Guinier law for dilute ellipsoidal voids in a sputtered amorphous silicon film

Small-angle X-ray scattering from a porous film carries the size of the pores in the initial fall of its intensity. For identical, dilute and randomly oriented pores this fall is

I(q) = I(0) exp(−q²Rg²/3), correct through order q²,

where Rg is the radius of gyration of the electron-density contrast of one pore. The derivation below starts from the scattering amplitude, evaluates Rg for an ellipsoid of revolution, and finds the next term in q so that the error of a fit can be calculated.

1. Premises and conventions

The wave-vector transfer is q = k_out − k_in. Its magnitude is q = (4π/λ) sin θ, where 2θ is the scattering angle and λ the wavelength. The premises are:

(a) Each photon scatters once and elastically. Absorption and refraction are left out, and electrons scatter as free electrons. The polarisation is perpendicular to the scattering plane. The differential cross-section is then r_e²|A(q)|², with
A(q) = ∫ ρ(r) exp(−iq·r) d³r and r_e = e²/(4πε₀m_e c₀²).
Here ρ(r) is the number of electrons per volume and c₀ is the speed of light.

(b) The illuminated film is a rectangular box of volume V. Its solid matrix has the uniform electron density ρ_m, and the voids are empty.

(c) The film holds N identical voids. Their centres are independent of each other and uniformly distributed over the box, and overlaps between voids or with the faces of the box are disregarded. This is the meaning of "dilute" here.

(d) The void orientations are independent of each other and of the positions, and all orientations in space are equally probable.

(e) The x axis lies in the film plane, and the box has length L along x. The component of q along x is 2πj/L with j a nonzero integer.

2. From the film to one void

A void removes electrons from the matrix, so its contrast is −ρ_m inside the void and zero outside. With void centres r_k, the amplitude is

A(q) = ρ_m ∫_V exp(−iq·r) d³r + Σ_k F_k(q) exp(−iq·r_k),

where F_k is the transform of the contrast of void k about its own centre.

By premise (e), the x part of the first integral is

∫₀ᴸ exp(−2πijx/L) dx = 0,

so the uniform matrix contributes nothing. Squaring the remaining sum gives N terms with equal indexes and N(N − 1) terms with different indexes. By independence, the mean of each term with different indexes is

|⟨F⟩|² |⟨exp(−iq·r_k)⟩|².

The second factor contains the same vanishing integral, divided by V. All pair terms therefore have zero mean, and

⟨|A(q)|²⟩ = N ⟨|F(q)|²⟩,

where the remaining average runs over the orientations. Let n = N/V. The mean scattering cross-section per unit film volume and solid angle is

I(q) = n r_e² ⟨|F(q)|²⟩. (1)

In what follows, I(0) denotes the limit of expression (1) as q → 0. It does not include the transmitted beam.

3. Expansion at small q

Let δ(r) be the contrast of one void and K = ∫ δ(r) d³r its integral, which is nonzero. Define the contrast-weighted mean of a function g by

⟨g⟩_δ = (1/K) ∫ g(r) δ(r) d³r.

Place the origin at the centroid of the contrast, so that ⟨r⟩_δ = 0. Moving the origin changes F by a phase factor and leaves |F|² unchanged. Expanding the exponential gives

F(q) = K [1 − ½⟨(q·r)²⟩_δ + (i/6)⟨(q·r)³⟩_δ + O(q⁴)].

The linear term has vanished through the choice of origin. The cubic term is imaginary, so it enters |F|² at order q⁶. Hence

|F(q)|² = K² [1 − ⟨(q·r)²⟩_δ + O(q⁴)]. (2)

Now average over orientations. If m is the cosine of the angle between q and r, then (q·r)² = q²r²m². For random orientation m is uniformly distributed from −1 to 1, and the mean of m² is

½ ∫₋₁¹ m² dm = 1/3.

With the definition Rg² = ⟨r²⟩_δ, equations (1) and (2) give

I(q) = I(0) [1 − q²Rg²/3 + O(q⁴)], I(0) = n r_e² K². (3)

Since exp(−x) = 1 − x + O(x²), the bracket and the exponential exp(−q²Rg²/3) agree through order q². This gives the Guinier law

I(q) = I(0) exp(−q²Rg²/3) [1 + O(q⁴)]. (4)

A plot of ln I against q² therefore has the initial slope −Rg²/3.

4. Radius of gyration of an ellipsoidal void

Let the void have semi-axes a, a and c, with c along its symmetry axis. Its volume is v = 4πa²c/3. The contrast is uniform inside the void, so the weighted means are volume means.

Scale the coordinates as x = as₁, y = as₂, z = cs₃. The ellipsoid becomes a unit ball. A slice of this ball at height t has area π(1 − t²), and the ball has volume 4π/3. The mean square of any one scaled coordinate is therefore

(3/4) ∫₋₁¹ (1 − t²)t² dt = 1/5.

Thus ⟨x²⟩_δ = ⟨y²⟩_δ = a²/5 and ⟨z²⟩_δ = c²/5. Their sum is

Rg² = (2a² + c²)/5. (5)

For a sphere, a = c = R and Rg² = 3R²/5.

The integrated contrast is K = −ρ_m v. With the void fraction φ = nv, equation (3) gives

I(0) = n r_e² ρ_m² v² = φ r_e² ρ_m² v. (6)

At fixed void fraction and matrix density, I(0) is proportional to the volume of a single void.

5. The full curve and the next term

The scaling to a unit ball also gives F at every q. Let m now be the cosine of the angle between q and the symmetry axis. The phase q·r becomes the product of a vector of length

u = q √[a²(1 − m²) + c²m²]

with the scaled position. Slicing the ball perpendicular to that vector gives F = −ρ_m v f(u), where

f(u) = (3/4) ∫₋₁¹ (1 − t²) cos(ut) dt = 3(sin u − u cos u)/u³.

The normalised intensity of randomly oriented voids is therefore

P(q) = I(q)/I(0) = ∫₀¹ f(u)² dm. (7)

To find the first correction to the Guinier law, expand the cosine under the integral:

f(u) = 1 − u²/10 + u⁴/280 + O(u⁶),
f(u)² = 1 − u²/5 + 3u⁴/175 + O(u⁶).

The orientation means are

⟨u²⟩ = q²(2a² + c²)/3,
⟨u⁴⟩ = q⁴(8a⁴ + 4a²c² + 3c⁴)/15.

The first mean makes the quadratic term −q²Rg²/3, as required by equation (4). Taking the logarithm with ln(1 − g + p) = −g + p − g²/2 + …, where g is of order q² and p of order q⁴, gives

ln P(q) = −q²Rg²/3 + Bq⁴ + O(q⁶), (8)

B = 3(8a⁴ + 4a²c² + 3c⁴)/(175·15) − (2a² + c²)²/450
= (4a⁴ − 68a²c² + 19c⁴)/(35·450).

For a sphere B = −R⁴/350, so the logarithmic plot initially bends downward. For a sufficiently elongated void the term in c⁴ dominates, B is positive, and the plot initially bends upward.

Suppose Rg² is estimated from intensities I₁ and I₂ at q₁ and q₂. Equation (4) suggests

Rg,est² = 3 ln(I₁/I₂)/(q₂² − q₁²). (9)

Inserting equation (8) gives

Rg,est² = Rg² − 3B(q₁² + q₂²) + O(q⁴). (10)

A positive B thus lowers the estimate at leading order, and extrapolation to small q removes this shift.

6. What the slope says about shape

Equation (5) shows that the slope fixes the combination 2a² + c². It does not fix a and c separately. A sphere with the same Rg has the radius R_s = √[(2a² + c²)/3]. The inequality of arithmetic and geometric means, applied to a², a² and c², gives R_s³ ≥ a²c. Equality requires a = c. Reading the slope of an ellipsoidal void as that of a sphere therefore overestimates the void volume.

Orientation matters as well. Replace premise (d) by voids whose symmetry axes are all parallel, and let q be perpendicular to these axes. Equation (2) then gives

I(q) = I(0) [1 − q²a²/5 + O(q⁴)].

Interpreting this slope as −Rg²/3 returns an apparent radius of gyration √(3/5) a. The long axis c has dropped out of the slope, although it still enters I(0) through v.

7. Numerical illustration

Consider a model film of sputtered amorphous silicon with randomly oriented voids. The assumed semi-axes are a = 1 nm and c = 3 nm. The assumed matrix electron density is 680 nm⁻³, and the assumed void fraction is 1 percent. The results below belong to this model.

The intensity is evaluated at q₁ = 0.2 nm⁻¹ and q₂ = 0.5 nm⁻¹, with q along x. Choosing L = 2πM/(q₂ − 2q₁), with M a positive integer, gives q₁L/(2π) = 2M and q₂L/(2π) = 5M. Both values satisfy premise (e).

The void volume is v = 12.6 nm³. Equation (5) gives Rg = 1.48 nm, and equation (6) gives I(0) = 4.61 cm⁻¹ per steradian.

At q₁ the Guinier law gives I = 4.481 cm⁻¹ per steradian, and the orientation integral (7) gives 4.481 cm⁻¹ per steradian. At q₂ the two values are 3.841 and 3.856 cm⁻¹ per steradian. The integral exceeds the Guinier value at q₂ by 0.38 percent.

Putting the two intensities from equation (7) into equation (9) returns Rg,est = 1.465 nm. This lies below the true value of 1.483 nm. Equation (10), without its remainder, predicts 1.466 nm, so the positive coefficient B accounts for the shift.

Compared with the straight line of the Guinier law, the full curve of the randomly oriented ellipsoidal voids bends upward, while that of spheres with the same Rg bends downward. The plot shows ln[I(q)/I(0)] against q² for a = 1 nm and c = 3 nm, with Rg = 1.48 nm for all three curves. They share their initial slope and separate as q² grows.

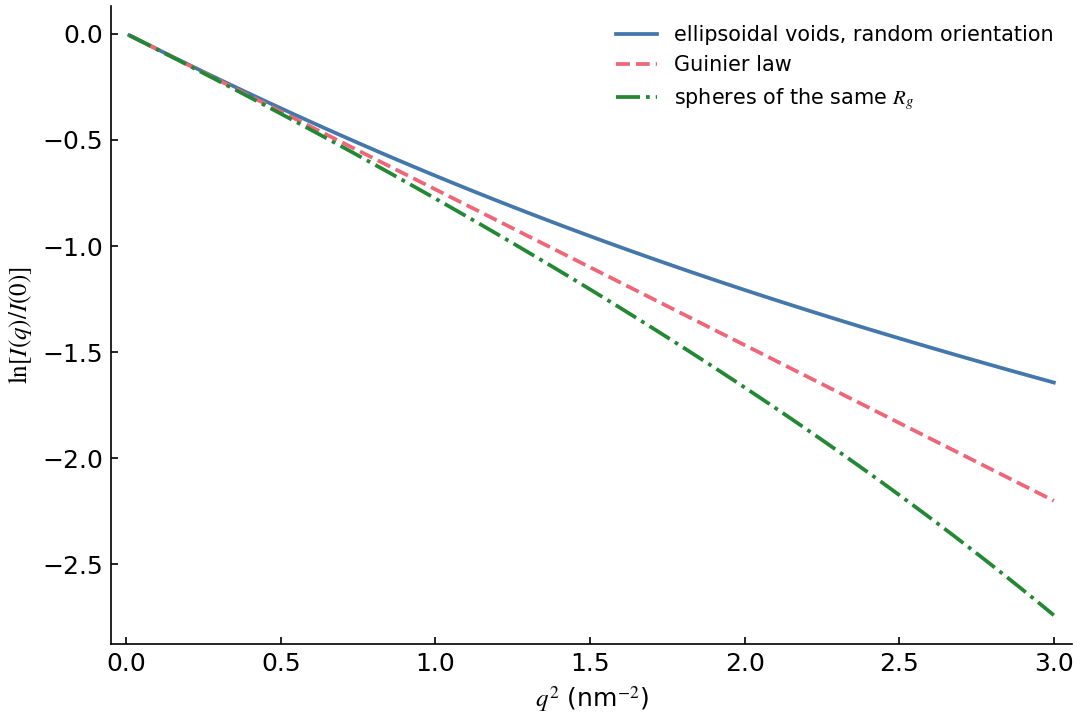

A sphere with the true Rg would have the radius 1.91 nm and a volume 2.34 times that of the void. If the same voids were all aligned with their long axes perpendicular to q, the initial slope would give an apparent radius of gyration of 0.775 nm. Thus the same voids give different Guinier radii in the two orientation models, and the orientation premise must accompany the reported pore size.